# Thomson displacement of the hot spot in a line cell

## Premises and sign conventions

A homogeneous line of uniform cross-section occupies $0\le x\le L$ and carries a steady current along its axis. These premises hold:

1. Temperature and electrochemical potential depend on $x$ alone, and no heat leaves through the side walls.
2. Both ends are held at the same temperature, $T(0)=T(L)=T_0$.
3. The thermal conductivity $k>0$, the resistivity $\rho>0$ and the Thomson coefficient $\tau_T$ are constants.
4. No magnetic field acts, so the Kelvin relation $\Pi=TS$ connects the Peltier coefficient $\Pi$ with the Seebeck coefficient $S(T)$.

The current density $J$ is positive when conventional current flows towards $+x$, and $J\neq0$. Charge conservation makes it uniform. A prime on a function of $x$ denotes $d/dx$. The field $E=-V'$ is the negative gradient of the electrochemical potential expressed in volts, $V$. With these signs the transport laws are

$$E=\rho J+S\,T',\qquad q=-kT'+\Pi J,$$

where $q$ is the heat flux. The Thomson coefficient is defined by $\tau_T=T\,dS/dT$.

## Heat equation

In the steady state the total energy flux $q+VJ$ is independent of $x$. Hence $q'=-V'J=EJ$. Inserting the transport laws and $\Pi=TS$ gives

$$-kT''+J\left(S\,T'+T\frac{dS}{dT}T'\right)=\rho J^2+JS\,T'.$$

The terms $JS\,T'$ cancel, which leaves

$$kT''-\tau_TJT'+\rho J^2=0. \tag{1}$$

The Thomson term absorbs heat where $\tau_TJT'>0$ and releases it where $\tau_TJT'<0$. Its integral over the line is

$$-\tau_TJ\int_0^LT'\,dx=-\tau_TJ\,[T(L)-T(0)]=0.$$

The Thomson effect therefore redistributes heat along the line without adding to the total.

## Dimensionless problem

Define

$$u=\frac{x}{L},\qquad \theta(u)=T-T_0,\qquad b=\frac{\tau_TJL}{k},\qquad g=\frac{\rho J^2L^2}{k}.$$

The number $b$ carries the sign of $\tau_TJ$, and $g>0$ has the dimension of temperature. Multiplying (1) by $L^2/k$ gives

$$\frac{d^2\theta}{du^2}-b\frac{d\theta}{du}+g=0,\qquad \theta(0)=\theta(1)=0. \tag{2}$$

## Temperature profile

Take $b\neq0$ and set $p=d\theta/du$. Equation (2) becomes $dp/du-bp=-g$. Multiplication by $e^{-bu}$ turns the left side into a derivative:

$$\frac{d}{du}\left(p\,e^{-bu}\right)=-g\,e^{-bu}.$$

Integration, with a constant $C$, gives

$$p=\frac{g}{b}+C\,e^{bu}.$$

A second integration with $\theta(0)=0$ yields

$$\theta=\frac{g}{b}u+\frac{C}{b}\left(e^{bu}-1\right).$$

The condition $\theta(1)=0$ fixes $C=-g/(e^b-1)$. Therefore

$$\theta(u)=\frac{g}{b}\left[u-\frac{e^{bu}-1}{e^b-1}\right]. \tag{3}$$

For $b=0$, two direct integrations of (2) give $\theta=gu(1-u)/2$, whose maximum is at $u=1/2$.

## Position of the hot spot

The first two derivatives of (3) are

$$\frac{d\theta}{du}=g\left[\frac1b-\frac{e^{bu}}{e^b-1}\right],\qquad
\frac{d^2\theta}{du^2}=-g\,\frac{b\,e^{bu}}{e^b-1}.$$

The numbers $b$ and $e^b-1$ have the same sign, so the second derivative is negative throughout the line. The profile is strictly concave and has one maximum. Since $\theta$ vanishes at both ends, Rolle's theorem places a zero of the slope between them, and this zero is the maximum. Setting the slope to zero gives $e^{bu_*}=(e^b-1)/b$, or

$$\boxed{x_*=\frac{L}{b}\ln\frac{e^b-1}{b}} \tag{4}$$

To separate the displacement from the centre, write $e^b-1=2e^{b/2}\sinh(b/2)$. The logarithm in (4) then splits into $b/2$ and a remainder:

$$\delta=x_*-\frac L2=\frac{L}{b}\ln\frac{\sinh(b/2)}{b/2}. \tag{5}$$

The argument of this logarithm is even in $b$ and exceeds 1 for $b\neq0$. Thus $\delta$ is odd in $b$ and has the sign of $\tau_TJ$. For $\tau_T>0$ the hot spot moves in the direction of conventional current; for $\tau_T<0$ it moves the opposite way. Reversing the current at fixed magnitude reverses the displacement.

## Weak Thomson effect, with error bounds

Euler's product for the hyperbolic sine, with $z=b/2$, gives

$$\ln\frac{\sinh z}{z}=\sum_{n=1}^{\infty}\ln\left(1+\frac{z^2}{n^2\pi^2}\right).$$

For $y>0$ the logarithm obeys $y-y^2/2<\ln(1+y)<y$. Apply this to each term and use

$$\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6},\qquad \sum_{n=1}^\infty\frac1{n^4}=\frac{\pi^4}{90}.$$

The result is

$$\frac{z^2}{6}-\frac{z^4}{180}<\ln\frac{\sinh z}{z}<\frac{z^2}{6}.$$

Substituting $z=b/2$ and multiplying by $L/b$ gives, for $b>0$,

$$\frac{bL}{24}\left(1-\frac{b^2}{120}\right)<\delta<\frac{bL}{24}. \tag{6}$$

For $b<0$ the same bounds apply to $|\delta|$ with $b$ replaced by $|b|$. Hence, as $b\to0$,

$$\delta=\frac{bL}{24}+O(b^3L)=\frac{\tau_TJL^2}{24k}+O(b^3L). \tag{7}$$

At fixed $J$, $k$ and $\tau_T$, the leading displacement grows as the square of the line length.

How far does the leading estimate hold as the Thomson effect grows? The plot shows the exact displacement (5) in units of $L$ against $b>0$, together with the two bounds of (6), the upper of which is the estimate itself. The three curves merge at small $b$; at $b=4$ the estimate is too large by 12 %, and beyond that the exact curve bends further away from the straight line.

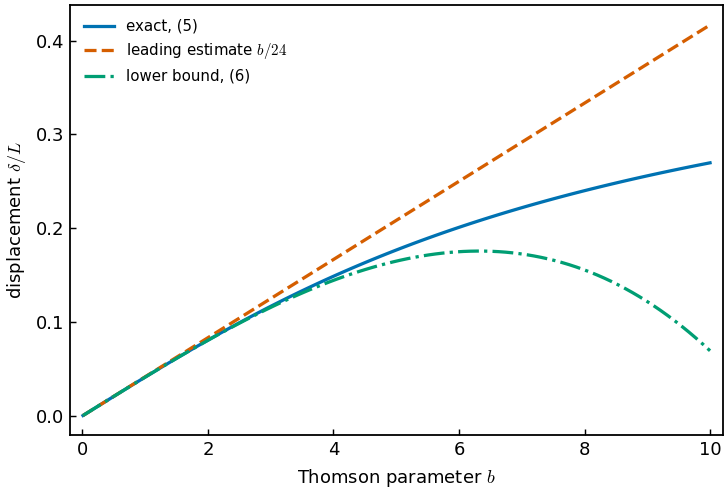

### Perturbative derivation of the factor 24

The factor also follows directly from (2). Expand $\theta=\theta_0+b\theta_1+O(b^2)$; this is permitted because (3) has a removable singularity at $b=0$. The zeroth order is $\theta_0=gu(1-u)/2$. The first order satisfies

$$\frac{d^2\theta_1}{du^2}=\frac{d\theta_0}{du}=g\left(\frac12-u\right),\qquad \theta_1(0)=\theta_1(1)=0.$$

Two integrations and the end conditions give

$$\theta_1=g\left(\frac{u^2}{4}-\frac{u^3}{6}-\frac{u}{12}\right).$$

At the centre, the slope of $\theta_0$ vanishes and that of $\theta_1$ is

$$g\left(\frac14-\frac18-\frac1{12}\right)=\frac{g}{24}.$$

The curvature of $\theta_0$ is $-g$. The condition of zero slope at $u=1/2+\delta/L$ is therefore $bg/24-g\delta/L+O(b^2)=0$. It gives $\delta/L=b/24$ at first order, in agreement with (7).

## Peak temperature

At the hot spot, $e^{bu_*}-1=(e^b-1)/b-1$. Insertion into (3) gives

$$T_{\max}-T_0=\frac gb\left[\frac{x_*}{L}-\frac1b+\frac1{e^b-1}\right]. \tag{8}$$

For small $b$, use $x_*/L=1/2+b/24+O(b^3)$ and

$$\frac1{e^b-1}=\frac1b-\frac12+\frac b{12}+O(b^3).$$

The bracket in (8) becomes $b/8+O(b^3)$, so the temperature rise is $g/8+O(gb^2)$. A weak Thomson effect shifts the hot spot at first order in $b$, whereas the peak temperature has no first-order change.

## Numerical illustration

Consider a model line cell of the Ag-In-Sb-Te kind, with length 500 nm, end temperature 300 K and current density 5 × 10¹⁰ A/m² towards $+x$. The material parameters are assumed: thermal conductivity 2 W/(m K), resistivity 10⁻⁵ Ω m and Thomson coefficient 10⁻⁵ V/K. The results belong to this model.

The definitions of $b$ and $g$ give

$$b=\frac{\tau_TJL}{k},\qquad g=\frac{\rho J^2L^2}{k},$$

with the values $b=$ 0.125 and $g=$ 3125 K. The remaining results are:

| Quantity | Value |
|---|---|
| Hot-spot position $x_*$, from (4) | 252.6 nm |
| Displacement $\delta$, from (5) | 2.60 nm |
| Leading estimate $bL/24$ | 2.60 nm |
| Upper bound on the error of the estimate, from (6) | 3.4 × 10⁻⁴ nm |
| Temperature rise at the hot spot, from (8) | 391 K |
| Peak temperature $T_{\max}$ | 691 K |

The displacement is less than one hundredth of the line length and points along the current. Reversing the current places the hot spot at the mirror position about the centre. The two positions are separated by $2\delta=$ 5.21 nm, while the peak temperature is the same for both polarities, because reflection about the centre maps one solution of (1) onto the other.